What does a small change of vapor concentration do to the nucleation rate?

I consider nucleation pulses of water vapor in nitrogen at T = 250 K, with vapor supersaturation S = 10. One condition of the pulse is changed at a time, at fixed temperature:

(a) the vapor concentration is multiplied by 1.05;
(b) it is multiplied by 0.95;
(c) it is multiplied by 1.5;
(d) the nitrogen concentration is doubled while the vapor concentration stays fixed;
(e) the pulse is cut to half its duration.

For (a) to (d) I want the sign and size of the change in J, the number of new droplets per volume and time. For (e) I want the change of S that restores the droplet count.

My model uses an assumed surface energy σ = 0.08 J/m² and an assumed molecular volume v = 0.03 nm³. The numbers below therefore belong to the model, not to measured water.

Premises and the slope

Clusters of n molecules grow and shrink by single molecules. The vapor is ideal and its monomer concentration c₁ = S c_s is constant during the pulse; c_s is the saturation value. Nitrogen is an ideal, inert gas that holds all clusters at T. It affects neither the collision coefficients nor the cluster energies.

A cluster of size n gains molecules at the rate f_n = a_n c₁ and loses them at the rate b_n. At fixed T, a_n and b_n depend on size but not on S. Let e_n be the populations for which each growth step balances its reverse:

f_n e_n = b_(n+1) e_(n+1).

Mass action gives e_n = K_n c₁ⁿ, with K_n fixed by T. In the steady state the actual populations c_n carry the same net flux through each step:

J = f_n c_n − b_(n+1) c_(n+1) = f_n e_n [c_n/e_n − c_(n+1)/e_(n+1)].

I divide by f_n e_n and sum from n = 1 to N. With c₁ = e₁ and clusters removed at size N + 1, the brackets add up to 1, so

1/J = Σ 1/(a_n K_n c₁^(n+1)).

Differentiating the logarithm at fixed T gives

d ln J / d ln S = 1 + ⟨n⟩,

where ⟨n⟩ is the mean size, each size being weighted by its term in the sum. These terms are the resistances of the growth steps.

From the mean size to the critical size

Now I take spherical clusters whose surface energy depends on size and T alone. With L = ln S and

θ = σ (36π)^(1/3) v^(2/3) / (k_B T),

the balanced populations are

e_n = c_s exp[nL − θ(n^(2/3) − 1)].

This has the mass-action form and returns e₁ = c₁. The size-dependent barrier, in units of k_B T, is W_n = θ n^(2/3) − nL. Setting its derivative to zero gives the critical size

n* = (2θ/3L)³, with W* = n*L/2 = 4θ³/(27L²).

Collisions scale with surface area, a_n = a n^(2/3). I expand W_n to second order about n*, hold the area factor at its value there, and replace the sum by a Gaussian integral over all n. This gives

J ≈ Z a n*^(2/3) c₁ e_(n*), with Z = √(θ/9π) n*^(−2/3).

Z is the Zeldovich factor. Its size dependence cancels that of the surface area, leaving

J ≈ √(θ/9π) a c_s² e^θ S exp[−4θ³/(27L²)].

Hence, within this approximation,

d ln J / d ln S = n* + 1.

The n* comes from the population of critical clusters. The extra 1 comes from the rate at which monomers strike them.

For the model θ = 10.8 and n* = 30.8, so the slope is 31.8. As a check I summed the resistances up to N = 150, which gives ⟨n⟩ = 30.8. It agrees with n* to within one part in a thousand.

Prediction by reasoning

(a) More vapor raises J. The critical cluster contributes n* powers of S and the collision rate one more, so my first estimate is

J₂/J₁ ≈ (S₂/S₁)^(n*+1).

For a concentration factor of 1.05 this gives a rate factor of 4.71.

(b) Less vapor lowers J. The same estimate gives a rate factor of 0.196.

(c) The sign is that of (a), and the estimate is 3.91 × 10⁵. But the critical cluster shrinks on the way, because

dn*/d ln S = −3n*/L,

which is negative for S > 1. The curve of ln J against ln S therefore bends downward and lies below its tangent on both sides of the starting point. I expect the fixed-slope estimate to be too high in (a), (b) and (c): it overstates a rise and understates a fall.

(d) Doubling the nitrogen leaves J unchanged. At fixed T and c₁, no quantity in the sum for 1/J changes under the stated premises. Had the added nitrogen displaced vapor, c₁ would have fallen and the case would have become one like (b).

(e) With constant J, the droplet count per volume is J times the pulse duration. Half the duration requires twice the rate, so S must rise. The estimate is a factor 2^(1/(n*+1)), a rise of 2.21 percent. Since the slope falls as S rises, the required increase should be slightly larger.

Prediction by calculation

For a finite change I let n* move with S. Writing L₁ = ln S₁ and L₂ = ln S₂, and keeping n* for the critical size at S₁, the rate formula gives

J₂/J₁ = (S₂/S₁) exp{(n*L₁/2)[1 − (L₁/L₂)²]}.

The results are:

Change (a): S factor 1.05; fixed-slope estimate 4.71; calculated J₂/J₁ = 4.50.
Change (b): S factor 0.95; fixed-slope estimate 0.196; calculated J₂/J₁ = 0.186.
Change (c): S factor 1.5; fixed-slope estimate 3.91 × 10⁵; calculated J₂/J₁ = 2.73 × 10⁴.
Change (d): S factor 1; estimate 1; calculated J₂/J₁ = 1.

The signs are as predicted, and the calculated ratios in (a) to (c) lie below the fixed-slope estimates. I also recomputed these three ratios from the full sum of resistances. They agree with the finite-change formula to within 1 percent.

For (c), the critical size at the new supersaturation is 18.9, down from 30.8. That decrease is why one fixed exponent cannot describe the whole change.

The calculated curve touches the fixed-slope line at the starting point and bends below it on both sides, with a clear gap by the time it reaches change (c). Plotted is ln(J₂/J₁) against ln(S₂/S₁) from both formulas, starting from S₁ = 10, with T = 250 K, σ = 0.08 J/m² and v = 0.03 nm³ held fixed.

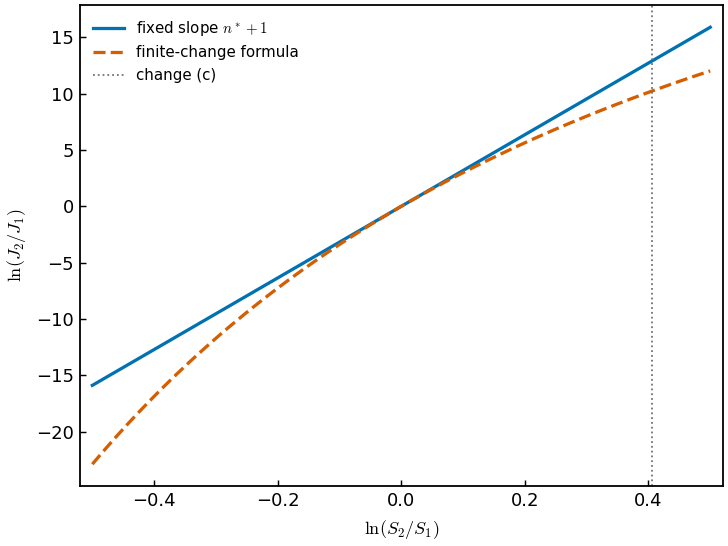

For (e), I set J₂/J₁ = 2 in the finite-change formula and solve for S₂/S₁. The required rise is 2.24 percent, slightly above the first estimate. The full sum confirms the doubled rate to within 1 percent.

Reading the size back from the rates

The response can also be used in reverse. From the rates in (a) and (b), taken from the full sum, I form

n* ≈ ln(J_a/J_b) / ln(S_a/S_b) − 1.

This returns 30.8, against the model's n* = 30.8, an agreement within 1 percent. Omitting the final −1 would count the striking monomer as part of the critical cluster.

Answer: at fixed temperature, a small fractional change in vapor concentration changes the nucleation rate by n* + 1 times that fraction, with the same sign. For a larger change, n* must be allowed to vary along the way.